Dear colleague,

The field that your muons sample below the surface of a Pippard superconductor is not an exponential function of depth. It is the sum of a damped oscillation and a negative term with a continuum of decay lengths, and it changes sign. I derive this below from Pippard's law. I then take the limit of long coherence length, in which the reversed field falls as the inverse cube of the depth, and finish with numbers for a model of your lead film.

## Premises

I use SI units and four premises.

1. The superconductor fills the half-space $z>0$. A static field $B_0$ is applied along $y$, parallel to the surface. Inside, $\mathbf B=B(z)\,\hat{\mathbf y}$ and $\mathbf A=A(z)\,\hat{\mathbf x}$, so that $B=dA/dz$ and $B(0^+)=B_0$. This vector potential has no divergence and no component normal to the surface, and I fix its constant by $A\to0$ deep inside.

2. The current responds linearly, according to Pippard's law for a clean metal (infinite mean free path). In an unbounded medium, with $\mathbf R=\mathbf r-\mathbf r'$,
$$\mu_0\,\mathbf j(\mathbf r)=-\frac{3}{4\pi\lambda_L^2\xi_0}\int\frac{\mathbf R\,[\mathbf R\cdot\mathbf A(\mathbf r')]}{R^4}\,e^{-R/\xi_0}\,d^3r'. \tag{1}$$
The London depth $\lambda_L$ and the coherence length $\xi_0$ are constants.

3. Electrons are reflected specularly at the surface. A reflected path is the mirror image of a straight one, and the reflection leaves the velocity along $x$ unchanged. The current at $z>0$ is therefore that of an unbounded medium in which the potential is continued evenly, $A(-z)=A(z)$.

4. The coherence length exceeds the London depth, $\xi_0>\lambda_L$.

## The kernel

Insert one Fourier component, $A=A_qe^{iqz}$, into (1), and let $\nu$ be the cosine of the angle between $\mathbf R$ and the $z$ axis. The factor $R^2$ in the volume element cancels the remaining power of $R$. The azimuthal integral removes the $y$ and $z$ components of the current and turns $R_x^2/R^2$ into $\pi(1-\nu^2)$. The radial integral is

$$\int_0^\infty e^{-R/\xi_0-iqR\nu}\,dR=\frac{\xi_0}{1+iq\xi_0\nu}.$$

Its imaginary part is odd in $\nu$ and drops out of the integral over $-1\le\nu\le1$. Hence $\mu_0j_q=-K(q)A_q$, with

$$K(q)=\frac{3}{2\lambda_L^2}\int_0^1\frac{1-\nu^2}{1+q^2\xi_0^2\nu^2}\,d\nu. \tag{2}$$

For real $q$ the kernel is even and positive, and $K(0)=1/\lambda_L^2$. With $X=q\xi_0$, the integrand equals $(1+X^{-2})/(1+X^2\nu^2)-X^{-2}$, which integrates to give

$$K(q)=\frac aq\,G(q\xi_0),\qquad a=\frac{3\pi}{4\xi_0\lambda_L^2},\qquad G(X)=\frac2\pi\left[\left(1+\frac1{X^2}\right)\arctan X-\frac1X\right]. \tag{3}$$

As $|X|\to\infty$ in the right half-plane, $\arctan X\to\pi/2$ and $G\to1$. Thus $K\simeq a/q$ for $q\xi_0\gg1$.

## The field as a Fourier integral

For $z>0$, Ampère's law reads $A''=-\mu_0j$. The even continuation has slope $+B_0$ just above $z=0$ and $-B_0$ just below it. This jump adds a delta function, so on the whole line

$$A''=-\mu_0j+2B_0\,\delta(z).$$

With the convention $A_q=\int A(z)e^{-iqz}dz$, this becomes $-q^2A_q=KA_q+2B_0$, or $A_q=-2B_0/(q^2+K)$. Because $K$ is even, the inverse transform is

$$A(z)=-\frac{2B_0}{\pi}\int_0^\infty\frac{\cos qz}{q^2+K(q)}\,dq.$$

Differentiating at $z>0$ gives the profile,

$$B(z)=\frac{2B_0}{\pi}\int_0^\infty\frac{q\sin qz}{q^2+K(q)}\,dq. \tag{4}$$

I define the penetration depth $\lambda$ by the flux that enters the sample:

$$\lambda=\frac1{B_0}\int_0^\infty B\,dz=-\frac{A(0)}{B_0}=\frac2\pi\int_0^\infty\frac{dq}{q^2+K(q)}. \tag{5}$$

If $K$ is replaced by the constant $1/\lambda_L^2$, the integrand of (4) has its poles at $q=\pm i/\lambda_L$, and the result is London's $B_0e^{-z/\lambda_L}$. Any departure from that exponential therefore comes from the dependence of $K$ on $q$.

To remove the units, put

$$\kappa=a^{1/3},\qquad u=\frac q\kappa,\qquad s=\kappa z,\qquad w=\kappa\xi_0=\left(\frac{3\pi}{4}\,\frac{\xi_0^2}{\lambda_L^2}\right)^{1/3}.$$

Then $b=B/B_0$ depends on the scaled depth $s$ and on the single parameter $w$:

$$b(s)=\frac2\pi\,\mathrm{Im}\int_0^\infty\frac{u\,e^{ius}}{D(u)}\,du,\qquad D(u)=\frac{q^2+K}{\kappa^2}=u^2+\frac{G(wu)}{u}. \tag{6}$$

## One cut and one pole

I shall turn the path in (6) from the positive real axis to the positive imaginary axis, where $e^{ius}$ decays. For this I need the singularities of $1/D$ in the first quadrant and on its edges.

The denominator in (2) can vanish for some $\nu$ between 0 and 1 when $q$ is imaginary with $|q|\ge1/\xi_0$, and for no other $q$. So $D$ is analytic inside the quadrant and has a cut along $u=it$, $t\ge1/w$.

Below the branch point, where $0\le t<1/w$, the denominator in (2) lies between 0 and 1, so $K$ is real and at least $1/\lambda_L^2$. By premise 4, this exceeds $1/\xi_0^2$ and hence $|q|^2$. On this stretch $D$ is therefore real and positive.

On the right-hand edge of the cut, write $p=wt>1$. There $\arctan(ip)=\pi/2+i\,\mathrm{artanh}(1/p)$, and (3) gives $G=g_1+ig_2$, with

$$g_1=1-\frac1{p^2},\qquad g_2=\frac2\pi\left[g_1\,\mathrm{artanh}\frac1p+\frac1p\right]. \tag{7}$$

Both functions are positive and have finite limits as $p\to1$, so $D$ is continuous at the branch point. Along the cut,

$$D(it)=\frac{g_1+i\,(g_2-t^3)}{it},\qquad \mathrm{Im}\,D(it)=-\frac{g_1}{t}<0.$$

The argument principle now counts the zeros of $D$. Follow its phase counterclockwise around the quadrant:

- Along the real axis $D$ is positive, and the phase is 0.
- Along a large quarter circle $D\simeq u^2$, and the phase rises to $\pi$.
- Down the cut $D$ stays in the lower half-plane and arrives at the positive value $2w/\pi-1/w^2$ at the branch point, so the phase rises to $2\pi$.
- From the branch point to the origin $D$ is positive, and the phase does not change.

The total change is $2\pi$. Hence $D$ has one zero inside the quadrant, and it is simple. I write it as $u_0=\beta+i\eta$, with $\beta>0$ and $\eta>0$. By (6) it solves

$$u_0^3+G(wu_0)=0. \tag{8}$$

## The profile and its change of sign

For $s>0$ the large quarter circle contributes nothing, by Jordan's lemma, since $u/D\to0$ on it. The residue theorem then gives

$$\int_0^\infty\frac{u\,e^{ius}}{D(u)}\,du=2\pi i\,\frac{u_0\,e^{iu_0s}}{D'(u_0)}-\int_0^\infty\frac{t\,e^{-ts}}{D(it)}\,dt.$$

Take $2/\pi$ times the imaginary part. The stretch $t<1/w$ drops out because $D$ is real there, and what remains is

$$b(s)=|C|\,e^{-\eta s}\cos(\beta s+\varphi)-T(s). \tag{9}$$

The amplitude and phase of the pole term are fixed by

$$C=|C|e^{i\varphi}=\frac{4u_0}{D'(u_0)}=\frac{4u_0^2}{3u_0^2+wG'(wu_0)},\qquad G'(X)=\frac4\pi\,\frac{X-\arctan X}{X^3},$$

where I used (8) to simplify $D'(u_0)$. The cut term is

$$T(s)=\frac2\pi\int_{1/w}^\infty t^2\,h(t)\,e^{-ts}\,dt,\qquad h(t)=\frac{g_1}{g_1^2+(g_2-t^3)^2}. \tag{10}$$

Since $h>0$, the function $T$ is positive at every depth. It is a superposition of exponentials whose decay lengths $1/(\kappa t)$ fill the whole interval from 0 to $\xi_0$. In particular, $T(s)\le T(0)\,e^{-z/\xi_0}$.

The change of sign follows at once. The cosine in (9) vanishes at points spaced by $\pi/\beta$, and at each of them $b=-T<0$. But $b$ is continuous and starts from $b(0^+)=1$. **Under the four premises, the field passes through zero at a depth smaller than $\pi/(\beta\kappa)$ and reverses its direction.**

## The limit of long coherence length

Now let $\xi_0/\lambda_L\to\infty$, so that $w\to\infty$, at fixed $s$. Then $G(wu)\to1$, which amounts to putting $K=a/q$, and $D\to(u^3+1)/u$. The zero of this function in the first quadrant is $e^{i\pi/3}$. By Hurwitz's theorem on the zeros of convergent sequences of analytic functions, $u_0$ tends to it. Consequently

$$\beta\to\frac12,\qquad \eta\to\frac{\sqrt3}{2},\qquad C\to\frac43.$$

On the cut, $g_1\to1$ and $g_2\to0$ at fixed $t$, so $h\to1/(1+t^6)$.

To take this limit under the integral (10), I need a bound on $h$ that is independent of $w$. For $p\ge2$ we have $h\le1/g_1\le4/3$. For $1<p<2$, (7) gives $g_2>1/\pi$, while $t^3<8/w^3$. Once $w^3\ge16\pi$, it follows that $g_2-t^3>1/(2\pi)$ and

$$h\le\frac{1}{2\,(g_2-t^3)}<\pi.$$

Thus $h<\pi$ along the whole cut. The integrand is bounded by $\pi t^2e^{-ts}$, and dominated convergence gives

$$b_\infty(s)=\frac43\,e^{-\sqrt3\,s/2}\cos\frac s2-\frac2\pi\int_0^\infty\frac{t^2\,e^{-ts}}{1+t^6}\,dt. \tag{11}$$

In terms of depth, the complex pole gives a term that decays as $\exp\!\left(-\tfrac{\sqrt3}{2}a^{1/3}z\right)$ and oscillates with wave number $a^{1/3}/2$. At $s=0$ the substitution $t^3\to t$ shows that the integral equals $\pi/6$. Hence $b_\infty(0)=4/3-1/3=1$, as the boundary condition requires.

With $K=a/q$, the penetration depth (5) becomes

$$\lambda_\infty=\frac{2}{\pi\kappa}\int_0^\infty\frac{u\,du}{u^3+1}=\frac{2}{\pi\kappa}\cdot\frac{2\pi}{3\sqrt3}=\frac{4}{3\sqrt3}\,a^{-1/3}. \tag{12}$$

The condition $s\gg1$ therefore means $z\gg\lambda_\infty$.

The limiting profile is negative for all $s\ge\pi$. For $\pi\le s\le3\pi$ this is plain from (11), because the cosine is not positive there. For larger $s$, call the cut term $T_\infty$ and use $1-t^6\le1/(1+t^6)\le1$ together with $\int_0^\infty t^ne^{-ts}dt=n!/s^{n+1}$:

$$\frac{4}{\pi s^3}\left(1-\frac{8!}{2s^6}\right)\le T_\infty(s)\le\frac{4}{\pi s^3}. \tag{13}$$

For $s\ge3\pi$ the magnitude of the pole term, divided by $T_\infty$, is then at most

$$\frac{\pi}{3}\,\frac{s^3\,e^{-\sqrt3\,s/2}}{1-8!/(2s^6)}.$$

The numerator decreases for $s>2\sqrt3$, while the denominator is positive and increasing for $s\ge3\pi$. At $s=3\pi$ the expression equals 0.257, which is less than 1. So the later positive lobes of the cosine cannot restore the original direction of the field.

A numerical solution of $b_\infty=0$ between 0 and $\pi$ gives $s$ = 2.63. Beyond this zero the profile passes through a minimum at $s$ = 3.80, where $b_\infty$ = −0.0326.

## The inverse-cube tail and its range

Equation (13) shows that $T_\infty\to4/(\pi s^3)$ at large $s$, but it was obtained by sending $\xi_0$ to infinity first. To find the range of this law at finite $\xi_0$, return to (10) and substitute $t=\tau/s$. Since $s/w=z/\xi_0$,

$$T(s)=\frac{2}{\pi s^3}\int_{z/\xi_0}^\infty\tau^2\,h(\tau/s)\,e^{-\tau}\,d\tau.$$

Let $s\to\infty$ and $z/\xi_0\to0$ together, which forces $w\to\infty$. At fixed $\tau$ we then have $t\to0$ and $p=\tau\xi_0/z\to\infty$, so $h\to1$. The bound $h<\pi$ again permits the limit under the integral, which tends to $\int_0^\infty\tau^2e^{-\tau}d\tau=2$. The pole term, with $\eta\to\sqrt3/2$, vanishes faster than any power of $s$. Therefore $b\simeq-4/(\pi s^3)$. Restoring $s^3=az^3$ and the value of $a$ from (3),

$$\boxed{\,B(z)\simeq-\frac{4B_0}{\pi a z^3}=-\frac{16}{3\pi^2}\,\frac{\xi_0\lambda_L^2}{z^3}\,B_0,\qquad \lambda_\infty\ll z\ll\xi_0\,} \tag{14}$$

At depths much greater than $\xi_0$ the power law cannot continue, because the pole term decays exponentially and $T$ is bounded by $T(0)\,e^{-z/\xi_0}$. The two results thus have different conditions. The reversal follows from $\xi_0>\lambda_L$, whereas the inverse cube needs a wide interval between $\lambda_\infty$ and $\xi_0$.

## Numbers for a model of your film

I model the lead film as a clean half-space with a specular surface and the assumed lengths $\lambda_L$ = 30 nm and $\xi_0$ = 90 nm, in an applied field $B_0$ = 10 mT. The numbers that follow belong to this model and are not measured properties of lead.

A muon at rest at depth $z$, with its spin initially perpendicular to $y$, precesses through an angle proportional to $B(z)$. The projection of the spin on its initial direction is the cosine of that angle and is even in $B$. The perpendicular projection in the plane of precession is the sine, so it is the one that carries the sign of the field.

The assumed lengths give $1/\kappa$ = 32.5 nm and $w$ = 2.77. The penetration depth (5) with the full kernel is 34.7 nm, while the limiting formula (12) gives 25.0 nm. Solving (8) gives $\beta$ = 0.343 and $\eta$ = 0.867, from which $|C|$ = 1.44 and $\varphi$ = −0.153 rad.

The table lists the two terms of (9), multiplied by $B_0$, and their sum. The last two columns give the limiting profile (11) and London's exponential for the same parameters. All fields are in mT.

| $z$ (nm) | Pole term | Cut term $-B_0T$ | Field $B$ | $B_0b_\infty$ | $B_0e^{-z/\lambda_L}$ |
|---|---|---|---|---|---|
| 40 | 4.77 | −1.22 | 3.55 | 2.74 | 2.64 |
| 80 | 1.31 | −0.417 | 0.898 | 0.138 | 0.695 |
| 120 | 0.260 | −0.157 | 0.103 | −0.324 | 0.183 |
| 160 | 0.00762 | −0.0638 | −0.0562 | −0.236 | 0.0483 |
| 200 | −0.0260 | −0.0275 | −0.0536 | −0.115 | 0.0127 |
| 240 | −0.0173 | −0.0125 | −0.0297 | −0.0493 | 0.00335 |

The field of the model passes through zero at 136 nm. It reaches a minimum of −0.0625 mT at 175 nm, where the cut term supplies 74 percent of the reversed field.

The field $B$ is plotted against depth in the region of the reversal, for $\lambda_L$ = 30 nm, $\xi_0$ = 90 nm and $B_0$ = 10 mT, together with its cut term, the limiting profile (11) and London's exponential. London's field stays positive, whereas the full profile crosses zero and, beyond its shallow minimum, returns toward zero from below. The limiting profile is already negative at the smallest depth shown and has a much deeper minimum.

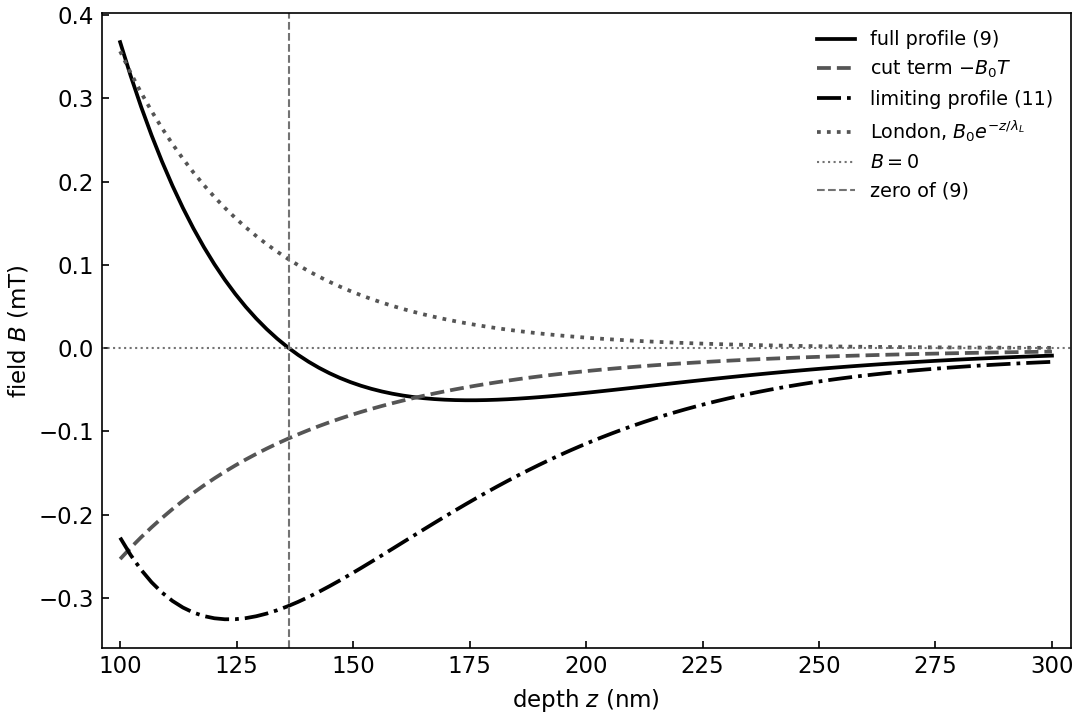

The limiting profile (11) would put the zero nearer the surface, at 85.4 nm, and would overstate the reversed field at the minimum by a factor of 5.2. The zero of the full profile already lies deeper than $\xi_0$, so the reversed field behind it is outside the range of (14). For these parameters, then, the profile to compare with your data is (9), and muons stopped near 175 nm would precess in the reversed sense, in a field whose magnitude is 0.63 percent of the applied one.